# Matching conditions at steps, delta sheets, mass jumps and hard walls

## Statement

**Premises and conventions.** A particle of position-dependent mass $m(x)$ obeys

$$-\frac{\hbar^2}{2}\left(\frac{\psi'}{m}\right)'+\left[V(x)+g\,\delta(x)\right]\psi=E\psi, \qquad (1)$$

where a prime means $d/dx$. The functions $V$ and $m$ are real, bounded and piecewise continuous, with $0<m_{\min}\le m\le M$. Both may jump at $x=0$, where the mass has the limits $m_-$ from the left and $m_+$ from the right. The real sheet strength $g$ has the dimension energy × length and is positive for a repulsive sheet. The position of $1/m$ between the two derivatives is part of the model.

For a planar structure in three dimensions with a scalar mass, a plane wave of in-plane wave number $k_\parallel$ separates off and adds $\hbar^2k_\parallel^2/2m(x)$ to $V$. This term is bounded, so Result 1 holds for each $k_\parallel$. Results 2 and 3 are written for $k_\parallel=0$.

**Result 1: interfaces.** At $x=0$,

$$\psi(0+)=\psi(0-),\qquad \frac{\psi'(0+)}{m_+}-\frac{\psi'(0-)}{m_-}=\frac{2g}{\hbar^2}\,\psi(0). \qquad (2)$$

The height of a finite step does not enter. The special cases are:

| Interface | Condition besides continuity of $\psi$ |
|---|---|
| Finite step, uniform mass | $\psi'$ continuous |
| Mass jump, with or without a step | $\psi'/m$ continuous |
| Delta sheet, uniform mass | $\psi'(0+)-\psi'(0-)=(2mg/\hbar^2)\,\psi(0)$ |

**Result 2: walls.** Let a barrier of constant height $V_0>E$ and mass $m_b$ fill $x>0$, with mass $m_w$ on the other side and $g=0$. A solution that decays in the barrier satisfies

$$\psi(0)=-\ell\,\psi'(0-),\qquad \ell=\frac{m_b}{m_w\kappa},\qquad \kappa=\frac{\sqrt{2m_b(V_0-E)}}{\hbar}. \qquad (3)$$

For a barrier on the left the sign is reversed. Thus the tangent to $\psi$ on the well side reaches zero at a depth $\ell$ inside the barrier. A nonzero solution does not vanish at a wall of finite height. The hard-wall condition $\psi=0$ is the limit $V_0\to\infty$, in which $\ell\to0$.

**Result 3: levels between two high walls.** Let $V=0$ and $m=m_w$ for $0<x<L$, let $V=V_0$ and $m=m_b$ on both sides, and let $g=0$. Define

$$E_n^\infty=\frac{n^2\pi^2\hbar^2}{2m_wL^2},\qquad \kappa_0=\frac{\sqrt{2m_bV_0}}{\hbar},\qquad r=\frac{m_b}{m_w},\qquad \varepsilon=\frac{r}{\kappa_0L},$$

with $n=1,2,\dots$ As $V_0\to\infty$ at fixed $n$, $L$ and masses,

$$\frac{E_n}{E_n^\infty}=\frac{1}{(1+2\varepsilon)^2}-c_n\varepsilon^3+O(\varepsilon^4),\qquad c_n=2n^2\pi^2\left(\frac1r-\frac23\right). \qquad (4)$$

Through second order these are the levels of a hard-wall box widened by $\varepsilon L$ at each side. To first order $E_n=E_n^\infty(1-4\varepsilon)$, which for uniform mass is

$$E_n\simeq E_n^\infty\left(1-\frac{4}{\kappa_0L}\right). \qquad (5)$$

At either wall the normalised state has, to leading order, the magnitude

$$|\psi_{\rm wall}|\simeq\sqrt{2/L}\;n\pi\varepsilon. \qquad (6)$$

Both the level shift and the wall amplitude therefore fall as $V_0^{-1/2}$.

## Route A: integrating the equation across a thin layer

### A1. The interface conditions

Replace the interface by a layer $|x|\le a$ in which all coefficients are smooth. In the layer the mass stays within its stated bounds, and $|V-E|\le U$ with $U$ independent of $a$. The delta function is replaced by a profile $w(x)\ge0$ that vanishes outside the layer and has unit integral. The shapes are otherwise arbitrary.

With $\chi=\psi'/m$, equation (1) becomes the first-order system

$$\psi'=m\chi,\qquad \chi'=\frac{2}{\hbar^2}\,(V-E+gw)\,\psi,$$

which contains no derivative of the mass. Integration from the left edge gives

$$\psi(x)=\psi(-a)+\int_{-a}^{x}m\chi\,dy,\qquad \chi(x)=\chi(-a)+\frac{2}{\hbar^2}\int_{-a}^{x}(V-E+gw)\,\psi\,dy. \qquad (7)$$

Before the layer is shrunk, the solution must be shown to stay bounded although $w$ grows. Hold $\psi(-a)$ and $\chi(-a)$ fixed, and let $\Psi$ and $X$ be the maxima of $|\psi|$ and $|\chi|$ in the layer. From (7),

$$\Psi\le|\psi(-a)|+2aMX,\qquad X\le|\chi(-a)|+G\Psi,\qquad G=\frac{2}{\hbar^2}\left(2aU+|g|\right).$$

Insert the second inequality in the first. Once $a$ is so small that $2aMG<1$,

$$\Psi\le\frac{|\psi(-a)|+2aM|\chi(-a)|}{1-2aMG}.$$

Hence $\Psi$ and $X$ remain bounded as $a\to0$.

The first equation of (7) now shows that $\psi$ differs from $\psi(-a)$ by at most $2aMX$ anywhere in the layer. In the limit, $\psi$ is continuous. In the second equation the integral of $(V-E)\psi$ is at most $2aU\Psi$ in magnitude, and the integral of $w\psi$ over the layer is $\psi(-a)+O(a)$. Therefore

$$\chi(a)-\chi(-a)=\frac{2g}{\hbar^2}\,\psi(-a)+O(a).$$

The limit $a\to0$ gives (2), whatever the shapes of the profiles.

The probability current is $j=\hbar\,{\rm Im}(\psi^*\chi)$. Its change across the interface is $(2/\hbar)\,{\rm Im}(g|\psi(0)|^2)$, which vanishes because $g$ is real. The conditions (2) thus conserve probability.

### A2. The wall

In the barrier, (1) reads $\psi''=\kappa^2\psi$, and the decaying solution is $\psi(0)e^{-\kappa x}$. With $g=0$, the conditions (2) give

$$\frac{\psi'(0-)}{m_w}=-\frac{\kappa}{m_b}\,\psi(0),$$

which is (3). If $\psi(0)$ were zero at finite $\kappa$, then $\chi(0)$ would be zero too. A linear first-order system with zero initial values has the zero solution and no other, so $\psi$ would vanish everywhere. For a nonzero solution the ratio $\psi(0)/\psi'(0-)=-\ell$ is therefore nonzero, and it tends to zero as $V_0\to\infty$ at fixed $E$. This proves Result 2.

### A3. The levels

For $0<E<V_0$ write the solution in the well as $\psi=A\sin(kx+\theta)$, with $k=\sqrt{2m_wE}/\hbar$. The left wall requires $\psi(0)=\ell\,\psi'(0+)$, so $\tan\theta=k\ell$, and we choose $0<\theta<\pi/2$. The right wall requires $\tan(kL+\theta)=-k\ell$, so $kL+\theta=n\pi-\theta$. The phase runs from $\theta$ to $n\pi-\theta$, and the state has $n-1$ nodes.

Put $z=kL$. The definitions give $E/V_0=z^2\varepsilon^2/r$ and $k\ell=z\varepsilon/\sqrt{1-E/V_0}$. The quantisation condition is then

$$z+2\arctan\frac{z\varepsilon}{\sqrt{1-z^2\varepsilon^2/r}}=n\pi. \qquad (8)$$

Its left side increases with $z$, so each $n$ has at most one root, and that root lies below $n\pi$.

Near $z=n\pi$, $\varepsilon=0$, the left side is analytic, and its derivative with respect to $z$ equals 1 at that point. By the implicit function theorem the root exists for small $\varepsilon$ and is a power series in $\varepsilon$. The argument of the arctangent is $z\varepsilon+z^3\varepsilon^3/2r+O(\varepsilon^5)$. With $\arctan y=y-y^3/3+O(y^5)$, equation (8) becomes

$$(1+2\varepsilon)\,z+\left(\frac1r-\frac23\right)z^3\varepsilon^3+O(\varepsilon^5)=n\pi.$$

Setting $z=n\pi+O(\varepsilon)$ in the cubic term gives

$$z=\frac{n\pi}{1+2\varepsilon}-\left(\frac1r-\frac23\right)n^3\pi^3\varepsilon^3+O(\varepsilon^4).$$

Since $E_n/E_n^\infty=(z/n\pi)^2$, squaring yields (4), and the first order at $r=1$ is (5).

At either wall $|\psi|=|A|\sin\theta$, with $\theta\simeq n\pi\varepsilon$. The two tails together carry the probability $A^2\sin^2\theta/\kappa$, which tends to zero, so normalisation gives $|A|\to\sqrt{2/L}$. This proves (6).

## Route B: stationary energy and its response to the barrier height

### B1. The energy functional and continuity

This route uses neither a smoothed layer nor the condition (8). Bound states are defined as the stationary points, at fixed norm $N=\int\psi^2dx=1$, of

$$Q[\psi]=T+\int V\psi^2\,dx+g\,\psi(0)^2,\qquad T=\int\frac{\hbar^2}{2m}\,\psi'^2\,dx. \qquad (9)$$

The coefficients are real, so $\psi$ is taken real. A function is admissible if it is square-integrable and is the integral of a square-integrable derivative.

For such a function the Cauchy–Schwarz inequality gives

$$|\psi(x_2)-\psi(x_1)|^2\le|x_2-x_1|\int\psi'^2dx\le\frac{2MT}{\hbar^2}\,|x_2-x_1|.$$

A change $\Delta$ over a distance $d$ thus costs a kinetic energy of at least $\hbar^2\Delta^2/2Md$, which diverges as $d\to0$. Finite kinetic energy implies continuity, the first condition in (2).

An attractive sheet cannot offset this cost. Integrating $(\psi^2)'$ over each half-line and averaging gives $\psi(0)^2\le\int|\psi\psi'|\,dx\le\sqrt{2MT}/\hbar$. Hence

$$T+g\,\psi(0)^2\ge T-\frac{|g|}{\hbar}\sqrt{2MT}\ge-\frac{Mg^2}{2\hbar^2}. \qquad (10)$$

So $Q$ is bounded below, and it diverges when $T$ does.

### B2. The derivative condition

Introduce $E$ as a Lagrange multiplier and replace $\psi$ by $\psi+t\eta$, with $\eta$ admissible. The term of $Q-EN$ linear in $t$ vanishes if

$$\int\left[\frac{\hbar^2}{2m}\,\psi'\eta'+(V-E)\,\psi\eta\right]dx+g\,\psi(0)\,\eta(0)=0. \qquad (11)$$

The choice $\eta=\psi$ shows that $E=Q[\psi]$. Variations that vanish near the origin give $(\psi'/m)'=(2/\hbar^2)(V-E)\psi$ on each half-line. The right side is bounded, so $\psi'/m$ has one-sided limits at the origin.

Now let $\eta(0)$ be arbitrary and integrate (11) by parts on each half-line separately. The integrals cancel by the equation just found, and there remains

$$\left\{\frac{\hbar^2}{2}\left[\frac{\psi'(0-)}{m_-}-\frac{\psi'(0+)}{m_+}\right]+g\,\psi(0)\right\}\eta(0)=0.$$

The expression in braces must vanish, which is the second condition in (2). In a uniform barrier the square-integrable solution has $\psi'=-\kappa\psi$. Inserting this with $g=0$ gives (3).

### B3. The hard wall as an energy bound

Take the well of Result 3. Completing the square in the right-hand barrier gives

$$\int_L^\infty\left(\frac{\hbar^2}{2m_b}\psi'^2+V_0\psi^2\right)dx=\frac{\hbar^2}{2m_b}\left[\int_L^\infty(\psi'+\kappa_0\psi)^2dx+\kappa_0\,\psi(L)^2\right],$$

and likewise on the left. Let $P$ be the probability in the two barriers together. Every part of $Q$ is non-negative, so a normalised state of energy $E$ obeys

$$\psi(0)^2+\psi(L)^2\le\frac{2m_bE}{\hbar^2\kappa_0},\qquad P\le\frac{E}{V_0}. \qquad (12)$$

The hard-wall eigenfunctions, continued by zero into the barriers, are admissible, and their values of $Q$ do not depend on $V_0$. By the min–max principle there are at least $n$ bound states when $V_0>E_n^\infty$, and $E_n\le E_n^\infty$. The right sides of (12) therefore tend to zero as $V_0\to\infty$.

Inside the well each state is a sinusoid of bounded wave number, whose norm tends to 1 and whose end values tend to zero. Any limit of it is a hard-wall eigenfunction. The limits of the lowest $n$ states remain orthogonal and have energies no higher than $E_n^\infty$, so they are the lowest $n$ hard-wall states. Hence $E_n\to E_n^\infty$.

### B4. The probability in the barriers

In the well the quantity

$$W=\frac{\hbar^2}{2m_w}\,\psi'^2+E\,\psi^2$$

is constant, since its derivative vanishes by the equation of B2. We evaluate it in two ways.

First, integration over the well gives $WL=T_w+E(1-P)$, where $T_w$ is the part of $T$ from the well. The exponential tails contribute $(V_0-E)P$ to $T$ and $V_0P$ to the potential energy. So $E=Q$ reads $E=T_w+(2V_0-E)P$, and eliminating $T_w$ gives

$$WL=2E-2V_0P.$$

Second, at either wall (3) gives $\psi'^2=\psi^2/\ell^2$ on the well side. Because $\hbar^2/(2m_w\ell^2)=(V_0-E)/r$,

$$W=\psi_{\rm wall}^2\left[E+\frac{V_0-E}{r}\right].$$

The two walls therefore have the same $\psi_{\rm wall}^2$. Each tail carries the probability $\psi_{\rm wall}^2/2\kappa$, so $\psi_{\rm wall}^2=\kappa P$. Equating the two expressions for $W$ yields

$$P=\frac{2E}{2V_0+\kappa L\,[E+(V_0-E)/r]}=\frac{2\varepsilon u}{2\varepsilon+S}, \qquad (13)$$

where

$$u=\frac{E}{V_0},\qquad S=\sqrt{1-u}\;[1+(r-1)u].$$

Since $E=Q>0$, both $P$ and $\psi_{\rm wall}^2$ are positive at finite $V_0$. For high walls, $u\simeq n^2\pi^2\varepsilon^2/r$, $S\to1$ and $\kappa\simeq r/(\varepsilon L)$. Then $\psi_{\rm wall}^2=\kappa P\simeq(2/L)\,n^2\pi^2\varepsilon^2$, which is (6).

### B5. The level shift

A bound level is non-degenerate, because one decaying tail fixes the whole solution up to a factor. The Hellmann–Feynman theorem then applies: as $Q$ is stationary, the change of $\psi$ with $V_0$ does not contribute, and

$$\frac{dE}{dV_0}=\frac{\partial Q}{\partial V_0}=P.$$

From $\varepsilon\propto V_0^{-1/2}$ we have $dV_0/d\varepsilon=-2V_0/\varepsilon$. With (13),

$$\frac{d\ln E}{d\varepsilon}=-\frac{4}{2\varepsilon+S}. \qquad (14)$$

Section B3 supplies the initial value $E\to E_n^\infty$ as $\varepsilon\to0$. The right side of (14) is bounded near $\varepsilon=0$, so $E=E_n^\infty[1+O(\varepsilon)]$ and $u=n^2\pi^2\varepsilon^2/r+O(\varepsilon^3)$. Inserting $S=1+(r-\tfrac32)u+O(u^2)$ gives

$$\frac{d\ln E}{d\varepsilon}=-\frac{4}{1+2\varepsilon}-3c_n\varepsilon^2+O(\varepsilon^3).$$

Integration from zero yields

$$\ln\frac{E_n}{E_n^\infty}=-2\ln(1+2\varepsilon)-c_n\varepsilon^3+O(\varepsilon^4).$$

Its exponential is (4), with the same $c_n$ as in Route A, and (5) follows.

## What each route assumes

**Both routes** take a one-component wave function, a bounded real potential apart from the sheet, and a positive bounded mass that does not depend on energy. For Result 3 both take two equal, infinitely thick barriers and constant coefficients in each region.

**Both take the kinetic operator of (1)**, and the result depends on this premise. Consider instead the Hermitian operator $\tfrac12m^s\,p\,m^{-1-2s}\,p\,m^s$, with $p=-i\hbar\,d/dx$, real $s$ and no sheet. For $\phi=m^s\psi$ the equation becomes

$$-\frac{\hbar^2}{2}\left(m^{-1-2s}\phi'\right)'+m^{-2s}(V-E)\,\phi=0.$$

This has the form of (1) with bounded coefficients, so the argument of A1 makes $\phi$ and $m^{-1-2s}\phi'$ continuous. At a wall, $\ell$ becomes $r^{1+2s}/\kappa$, and the first-order shift is multiplied by $r^{2s}$. Results 1 to 3 are the case $s=0$. The uniform-mass formula (5) holds for every $s$.

**Route A** assumes that the sharp interface is the limit of thin layers in which $m$, $V$ and the integral of $|gw|$ stay bounded. It derives both conditions in (2) from that premise. The argument is local and uses no normalisation, so it covers scattering states as well as bound states. Because $U$ grows with the barrier height, the limits are taken in order: first $a\to0$, then $V_0\to\infty$. The levels require the explicit phase of the solution and the implicit function theorem.

**Route B** assumes that the functional (9) defines the system and that the state is normalisable. Continuity comes with the class of admissible functions, and the derivative condition follows from stationarity. No interface profile is introduced. The levels require the min–max principle for the limit and the Hellmann–Feynman theorem for an isolated, non-degenerate level. The agreement of the routes shows that the thin-layer limit and the functional (9) describe the same interface.

## Application to a model semiconductor well

Take a semiconductor layer between two insulating barriers. All parameters are assumed values of a model: a width $L$ = 8 nm, a well mass of 0.2 $m_e$, a barrier mass of either 0.2 $m_e$ or 0.4 $m_e$, and a barrier height of either 0.5 eV or 3 eV. Here $m_e$ is the free-electron mass. The hard-wall ground level is $E_1^\infty$ = 29.38 meV. The last three columns give $E_1$ in meV.

| $V_0$ (eV) | $m_b/m_e$ | $\varepsilon$ | From (8) | $E_1^\infty(1-4\varepsilon)$ | $E_1^\infty/(1+2\varepsilon)^2$ |
|---|---|---|---|---|---|
| 0.5 | 0.2 | 0.0772 | 22.00 | 20.31 | 22.05 |
| 0.5 | 0.4 | 0.109 | 19.84 | 16.56 | 19.79 |
| 3 | 0.2 | 0.0315 | 25.99 | 25.68 | 26.00 |
| 3 | 0.4 | 0.0445 | 24.77 | 24.14 | 24.77 |

In all four cases the first-order value lies below the root of (8), and the widened box agrees with the root to within 1 percent. The heavier barrier gives the lower level. It shortens the decay length $1/\kappa_0$ by the factor $1/\sqrt r$, but the mass jump multiplies $\ell$ by $r$, so that $\varepsilon$ grows as $\sqrt r$ at fixed $m_w$ and $V_0$.

The roots of (8) for $r=1$ and $r=2$ stay close to the single curve of the widened box when $E_1/E_1^\infty$ is plotted against $\varepsilon$, so the barrier mass acts on the level almost entirely through $\varepsilon$. The first-order line falls increasingly far below them as $\varepsilon$ grows. The points mark the four cases of the table.

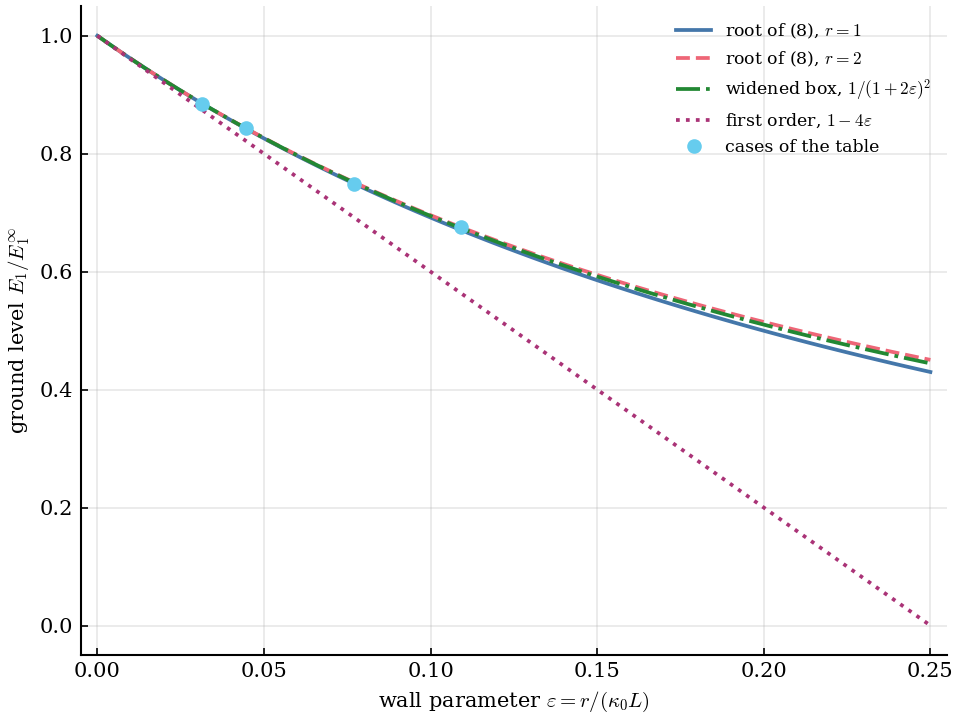

In the last row, (13) puts 0.0673 percent of the probability in the barriers, while the level lies 15.7 percent below its hard-wall value. To leading order $P=2\varepsilon E_1^\infty/V_0$, so the shift $4\varepsilon E_1^\infty$ equals $2V_0P$. The relative shift thus exceeds $P$ by the factor $2V_0/E_1^\infty$ at this order.

Finally, place an attractive sheet at a junction of the two masses, with $V=0$ on both sides. A state of energy $-B$ decays to the right and left with the constants $\kappa_\pm=\sqrt{2m_\pm B}/\hbar$. Condition (2) requires $\kappa_+/m_++\kappa_-/m_-=2|g|/\hbar^2$, so there is one bound state, with

$$B=\frac{2g^2}{\hbar^2\left(m_+^{-1/2}+m_-^{-1/2}\right)^2}.$$

For equal masses this is $mg^2/2\hbar^2$, which attains the bound (10). For the masses 0.2 $m_e$ and 0.4 $m_e$ and an assumed strength $|g|$ = 0.1 eV nm, the model gives $B$ = 18.0 meV, below the limit of 26.2 meV set by (10).